\section*{Step-height decay in gap-sensitive catalytic etching}

\subsection*{Statement}

A surface is etched under a pad coated with a catalyst. Heights are measured along the normal of the pad, and the gap $g\ge 0$ at a point of the surface is its distance from the pad. The model rests on four premises.

\begin{enumerate}
\item The pad is a rigid plane. It keeps its orientation and rests on the highest points of the surface, descending as they are removed.
\item The surface is a continuum, and each point recedes along the pad normal at the speed
\begin{equation}\label{eq:rate}
r(g)=v\,e^{-g/l}.
\end{equation}
\item The contact speed $v>0$ and the decay length $l>0$ are independent of position and time.
\item No other process removes, deposits or moves material.
\end{enumerate}

Under these premises a step of initial height $H_0>0$ has, at time $t\ge0$, the height
\begin{equation}\label{eq:main}
H(t)=l\ln\left\{1+\left[e^{H_0/l}-1\right]e^{-t/\tau}\right\},\qquad \tau=\frac{l}{v}.
\end{equation}
For $H_0\gg l$ the decay is first linear, $H\simeq H_0-vt$, and then exponential with time constant $\tau$. The change takes place around the time
\begin{equation}\label{eq:tstar}
t_*=\tau\ln\left(e^{H_0/l}-1\right).
\end{equation}
For $H_0\ll l$ there is no linear stage, and $H\simeq H_0e^{-t/\tau}$ from the start. On a rough surface of bounded depth, Eq.~\eqref{eq:main} gives the peak-to-valley height, and the root-mean-square (rms) roughness decays at long times with the same time constant $\tau$.

Problems 1 to 6 prove these statements, and Problem 7 applies them to fused silica under a platinum-coated pad.

\subsection*{Problem 1. The equation of motion}

A surface consists of high areas at height $z_1$ and low areas at height $z_2$. Show that the step $H=z_1-z_2$ obeys
\begin{equation}\label{eq:ode}
\frac{dH}{dt}=-v\left(1-e^{-H/l}\right),
\end{equation}
and that it decreases but stays positive at every finite time.

\paragraph{Solution.}
The pad rests on the high areas, so their gap is zero and the gap of the low areas is $H$. Equation~\eqref{eq:rate} gives
\begin{equation}\label{eq:levels}
\frac{dz_1}{dt}=-v,\qquad \frac{dz_2}{dt}=-v\,e^{-H/l}.
\end{equation}
Subtraction yields Eq.~\eqref{eq:ode}, which contains neither the widths of the areas nor the fraction of the surface that is high.

For $x>0$ one has $0<1-e^{-x}<x$. With $x=H/l$ this gives $-H/\tau<dH/dt<0$ as long as $H>0$. Hence $H$ decreases while $He^{t/\tau}$ increases, and
\begin{equation}\label{eq:lower}
H_0e^{-t/\tau}\le H(t)\le H_0 .
\end{equation}
The low areas therefore do not reach the pad in a finite time, and Eqs.~\eqref{eq:levels} hold for all $t\ge0$.

\subsection*{Problem 2. The closed solution}

Integrate Eq.~\eqref{eq:ode} with $H(0)=H_0$ and obtain Eq.~\eqref{eq:main}.

\paragraph{Solution.}
Introduce the variable
\begin{equation}\label{eq:ydef}
y=e^{H/l}-1 ,
\end{equation}
which is positive for $H>0$. The chain rule and Eq.~\eqref{eq:ode} give
\begin{equation}
\frac{dy}{dt}=\frac{e^{H/l}}{l}\,\frac{dH}{dt}
=-\frac{v}{l}\left(e^{H/l}-1\right)=-\frac{y}{\tau}.
\end{equation}
This equation is linear, and its solution with $y(0)=e^{H_0/l}-1$ is
\begin{equation}\label{eq:y}
y(t)=\left(e^{H_0/l}-1\right)e^{-t/\tau}=e^{-(t-t_*)/\tau},
\end{equation}
where the second form uses Eq.~\eqref{eq:tstar}. Inverting Eq.~\eqref{eq:ydef} gives $H=l\ln(1+y)$, which is Eq.~\eqref{eq:main}. The initial height enters through $t_*$ alone, so steps of different initial height follow one curve, shifted in time.

\subsection*{Problem 3. The linear stage}

Find the thickness $D(t)$ removed from the low areas, and use it to show that
\begin{equation}\label{eq:linear}
0\le H(t)-(H_0-vt)\le l\,e^{-(H_0-vt)/l}.
\end{equation}

\paragraph{Solution.}
The high areas lose the thickness $vt$ and the low areas lose $D$, so $H=H_0-vt+D$. Write $vt-H_0=l\ln\left(e^{t/\tau}e^{-H_0/l}\right)$ and add this logarithm to Eq.~\eqref{eq:main}. The result is
\begin{equation}\label{eq:D}
D(t)=l\ln\left[1+e^{-H_0/l}\left(e^{t/\tau}-1\right)\right].
\end{equation}
Integrating the inequalities $1-x\le 1/(1+x)\le1$ from zero gives, for $x\ge0$,
\begin{equation}\label{eq:log}
x-\frac{x^2}{2}\le\ln(1+x)\le x .
\end{equation}
The argument of the logarithm in Eq.~\eqref{eq:D} is at least 1, so $D\ge0$. The upper bound in Eq.~\eqref{eq:log} gives $D\le l\,e^{-H_0/l}e^{t/\tau}$, which completes Eq.~\eqref{eq:linear}.

While $H_0-vt\gg l$, the step thus departs from the straight line $H_0-vt$ by an exponentially small fraction of $l$. Such an interval of time exists if $H_0\gg l$.

\subsection*{Problem 4. The exponential stage and the crossover}

Show that the decay becomes exponential for $t-t_*\gg\tau$. Find the duration of the crossover, defined as the time in which the decay speed $-dH/dt$ falls from $9v/10$ to $v/10$. Treat also the case $H_0\ll l$.

\paragraph{Solution.}
Applying Eq.~\eqref{eq:log} to $H=l\ln(1+y)$ gives
\begin{equation}\label{eq:expo}
l\,y\left(1-\frac{y}{2}\right)\le H\le l\,y,\qquad
l\,y=l\left(e^{H_0/l}-1\right)e^{-t/\tau}.
\end{equation}
The step lies below the exponential $ly$ by at most the fraction $y/2$ of it. By Eq.~\eqref{eq:y} this fraction is small for $t-t_*\gg\tau$.

In terms of $y$, Eq.~\eqref{eq:ode} reads
\begin{equation}\label{eq:speed}
-\frac{dH}{dt}=v\,\frac{y}{1+y}=\frac{v}{1+e^{(t-t_*)/\tau}}.
\end{equation}
At $t=t_*$ the speed is $v/2$ and the height is $l\ln2$; this time is positive if $H_0>l\ln2$. The speed is $9v/10$ at $y=9$ and $v/10$ at $y=1/9$. Both values are passed if $H_0\ge l\ln10$, and the crossover then lasts
\begin{equation}\label{eq:width}
\Delta t=\tau\ln 81=4\tau\ln3 ,
\end{equation}
independently of $H_0$.

Equations~\eqref{eq:lower} and~\eqref{eq:expo} together give
\begin{equation}
1\le\frac{H(t)}{H_0e^{-t/\tau}}\le\frac{e^{H_0/l}-1}{H_0/l}.
\end{equation}
The right side tends to 1 as $H_0/l\to0$. A step with $H_0\ll l$ therefore decays as $H_0e^{-t/\tau}$ over its whole history.

\subsection*{Problem 5. Time and material needed to reach a target}

Find the time $t_f$ at which the step has fallen to a height $H_f$, with $0<H_f<H_0$. Show that the loss from the low areas has a bound independent of $H_0$, and that $t_f$ increases with $l$ at fixed $v$.

\paragraph{Solution.}
Equation~\eqref{eq:y} gives $e^{t_f/\tau}=y(0)/y(t_f)$, so
\begin{equation}\label{eq:tf}
t_f=\tau\ln\frac{e^{H_0/l}-1}{e^{H_f/l}-1}.
\end{equation}
The high areas lose $vt_f$, and the low areas lose $D_f=vt_f-(H_0-H_f)$. Taking the factor $e^{H_0/l}$ out of the numerator and $e^{H_f/l}$ out of the denominator of Eq.~\eqref{eq:tf} gives
\begin{equation}\label{eq:Df}
D_f=l\ln\frac{1-e^{-H_0/l}}{1-e^{-H_f/l}}
<D_{\max}=-l\ln\left(1-e^{-H_f/l}\right).
\end{equation}
The bound $D_{\max}$ is set by the target and the decay length, and it is approached as $H_0/l\to\infty$.

Separating the variables in Eq.~\eqref{eq:ode} expresses the same time as
\begin{equation}\label{eq:tint}
t_f=\frac1v\int_{H_f}^{H_0}\frac{dH}{1-e^{-H/l}}.
\end{equation}
At each $H$ the integrand exceeds 1 and increases with $l$. Hence $t_f$ exceeds $(H_0-H_f)/v$, and at fixed $v$ a longer decay length costs more time and more material.

\subsection*{Problem 6. A rough surface}

Let $h$ be the depth of a point below the pad. The initial depths $h_0$ range from $0$ at the summits to $H_0$ in the deepest valleys. Angle brackets denote an area average, and the rms roughness $\sigma$ is defined by $\sigma^2=\langle h^2\rangle-\langle h\rangle^2$, with initial value $\sigma_0>0$. Show that $\sigma$ decreases and that
\begin{equation}\label{eq:sigma}
l A\,e^{-t/\tau}e^{-H(t)/l}\le\sigma(t)\le l A\,e^{-t/\tau},
\qquad
A^2=\left\langle e^{2h_0/l}\right\rangle-\left\langle e^{h_0/l}\right\rangle^2 .
\end{equation}
Bracket the time at which a target roughness $\sigma_f<\sigma_0$ is reached.

\paragraph{Solution.}
The pad descends at the speed $v$, and a point at depth $h$ recedes at $ve^{-h/l}$. Each depth therefore obeys Eq.~\eqref{eq:ode}, and Problem 2 gives
\begin{equation}\label{eq:map}
h=l\ln(1+q),\qquad q=\left(e^{h_0/l}-1\right)e^{-t/\tau}.
\end{equation}
Differentiation with respect to the initial depth yields
\begin{equation}
\frac{\partial h}{\partial h_0}=\frac{1}{1+\left(e^{t/\tau}-1\right)e^{-h_0/l}}.
\end{equation}
This derivative is positive, so the points keep their order in depth. The summits stay on the pad, and the peak-to-valley height is the $H(t)$ of Eq.~\eqref{eq:main}.

For two points drawn independently from the surface, with depths $h$ and $h'$, expansion of the square shows that
\begin{equation}\label{eq:pair}
\sigma^2=\tfrac12\left\langle (h-h')^2\right\rangle .
\end{equation}
Since $\partial h/\partial h_0$ decreases with time, every nonzero difference $|h-h'|$ shrinks, and so does $\sigma$.

The values of $q$ lie between $0$ and $y(t)$, where the slope of $\ln(1+q)$ lies between $1/(1+y)=e^{-H/l}$ and $1$. The mean value theorem then gives
\begin{equation}
l\,e^{-H/l}\,|q-q'|\le|h-h'|\le l\,|q-q'| .
\end{equation}
Square these inequalities and average them as in Eq.~\eqref{eq:pair}. The standard deviation of $q$ is $Ae^{-t/\tau}$, and Eq.~\eqref{eq:sigma} follows. As $H\to0$ the ratio of the two bounds tends to 1, so $\sigma\simeq lAe^{-t/\tau}$ at long times.

By Eq.~\eqref{eq:main} the lower bound equals $lA/(e^{t/\tau}+e^{H_0/l}-1)$. Setting $\sigma=\sigma_f$ in both inequalities confines the time $t_f$ needed to reach the target to
\begin{equation}\label{eq:bracket}
\tau\ln\left(\frac{lA}{\sigma_f}-e^{H_0/l}+1\right)\le t_f\le\tau\ln\frac{lA}{\sigma_f},
\end{equation}
where the left inequality applies if the argument of its logarithm is positive.

\subsection*{Problem 7. Fused silica under a platinum-coated pad}

A fused-silica surface with an rms roughness $\sigma_0=3$~nm is to be smoothed to $\sigma_f=0.1$~nm under a platinum-coated pad. Describe the process by the four premises, with an assumed contact speed $v=0.05$~nm/s and an assumed decay length $l=1$~nm; the results are those of this model. Find the etching time and the removal for two model profiles:
(a) terraces on two levels of equal area;
(b) a triangular wave.
Repeat (a) for an assumed decay length of 2~nm at the same $v$.

\paragraph{Solution.}
The time constant is $\tau=20$~s, and by Eq.~\eqref{eq:width} the crossover lasts 87.9~s.

(a) Each level lies $H/2$ from the mean plane, so $\sigma=H/2$. The step must fall from $H_0=6$~nm to $H_f=0.200$~nm. Equation~\eqref{eq:tstar} places the crossover at $t_*=120$~s, and Eq.~\eqref{eq:tf} gives
\begin{equation}
t_f=150\ \mathrm{s},
\end{equation}
against 116~s for a decay at the constant speed $v$. The high terraces lose 7.51~nm. By Eq.~\eqref{eq:Df} the low terraces lose $D_f=1.705$~nm, below the bound $D_{\max}=1.708$~nm. With the decay length of 2~nm the time rises to 208~s and the removal from the high terraces to 10.4~nm.

(b) The depths of a triangular wave are uniformly distributed, so $h_0=H_0\xi$ with $\xi$ uniform between 0 and 1. Its variance is $H_0^2/12$, whence $H_0=2\sqrt3\,\sigma_0=10.4$~nm and $t_*=208$~s. With $b=H_0/l$, the averages in Eq.~\eqref{eq:sigma} are integrals of exponentials and give
\begin{equation}
A^2=\frac{e^{2b}-1}{2b}-\left(\frac{e^b-1}{b}\right)^2 ,
\end{equation}
so that $\ln A=8.77$. Equation~\eqref{eq:bracket} then places $t_f$ between 207~s and 221~s.

The roughness at any time follows from Eq.~\eqref{eq:map}:
\begin{equation}\label{eq:tri}
\sigma^2=l^2\left[\int_0^1 f^2\,d\xi-\left(\int_0^1 f\,d\xi\right)^2\right],
\qquad
f=\ln\left[1+\left(e^{b\xi}-1\right)e^{-t/\tau}\right].
\end{equation}
Because $\sigma$ decreases steadily to zero, the equation $\sigma=\sigma_f$ has a single root. Numerical solution gives
\begin{equation}
t_f=218\ \mathrm{s}.
\end{equation}
The summits have then lost 10.9~nm, and the remaining peak-to-valley height is 0.474~nm.

Equations~\eqref{eq:main} and~\eqref{eq:tri} give the following course for $l=1$~nm.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{(a) terraces} & \multicolumn{2}{c}{(b) triangular wave}\\
$t$ (s) & $H$ (nm) & $\sigma$ (nm) & $H$ (nm) & $\sigma$ (nm)\\
\hline
0 & 6.000 & 3.000 & 10.392 & 3.000\\
50 & 3.527 & 1.764 & 7.893 & 2.490\\
100 & 1.311 & 0.656 & 5.397 & 1.686\\
150 & 0.201 & 0.100 & 2.946 & 0.811\\
200 & 0.018 & 0.009 & 0.908 & 0.203\\
\hline
\end{tabular}
\end{center}

At 50~s the terraces are in the linear stage: their step exceeds $H_0-vt$ by 0.0273~nm, within the bound of 0.0302~nm set by Eq.~\eqref{eq:linear}. At 200~s they are in the exponential stage: the step is 0.0181~nm, and the exponential $ly$ of Eq.~\eqref{eq:expo} is 0.0183~nm.

The two profiles start from the same rms roughness, yet the triangular wave, whose valleys are deeper, needs 1.45 times as long to reach the target. The initial rms roughness therefore does not fix the etching time, which depends through Eq.~\eqref{eq:map} on the distribution of depths below the summits.

The plot below shows the peak-to-valley height $H(t)$ of Eq.~\eqref{eq:main} for both profiles, with $v=0.05$~nm/s and $l=1$~nm, together with the line $H_0-vt$ of the terraces, continued until it reaches zero. Each height first falls at nearly the speed $v$ and bends into an exponential tail around its crossover time, $t_*=120$~s for the terraces and $t_*=208$~s for the triangular wave. The two curves have the same shape, and the deeper valleys of the wave only delay the decay of $H$ by the difference of these times.

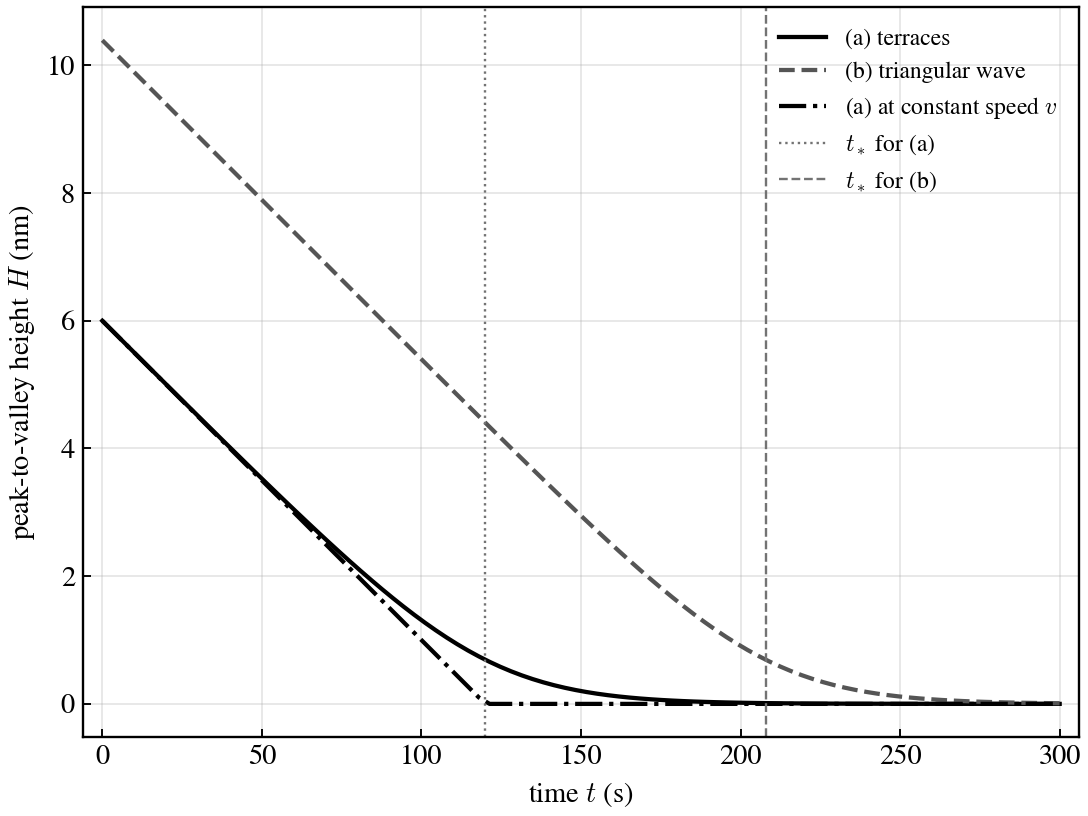

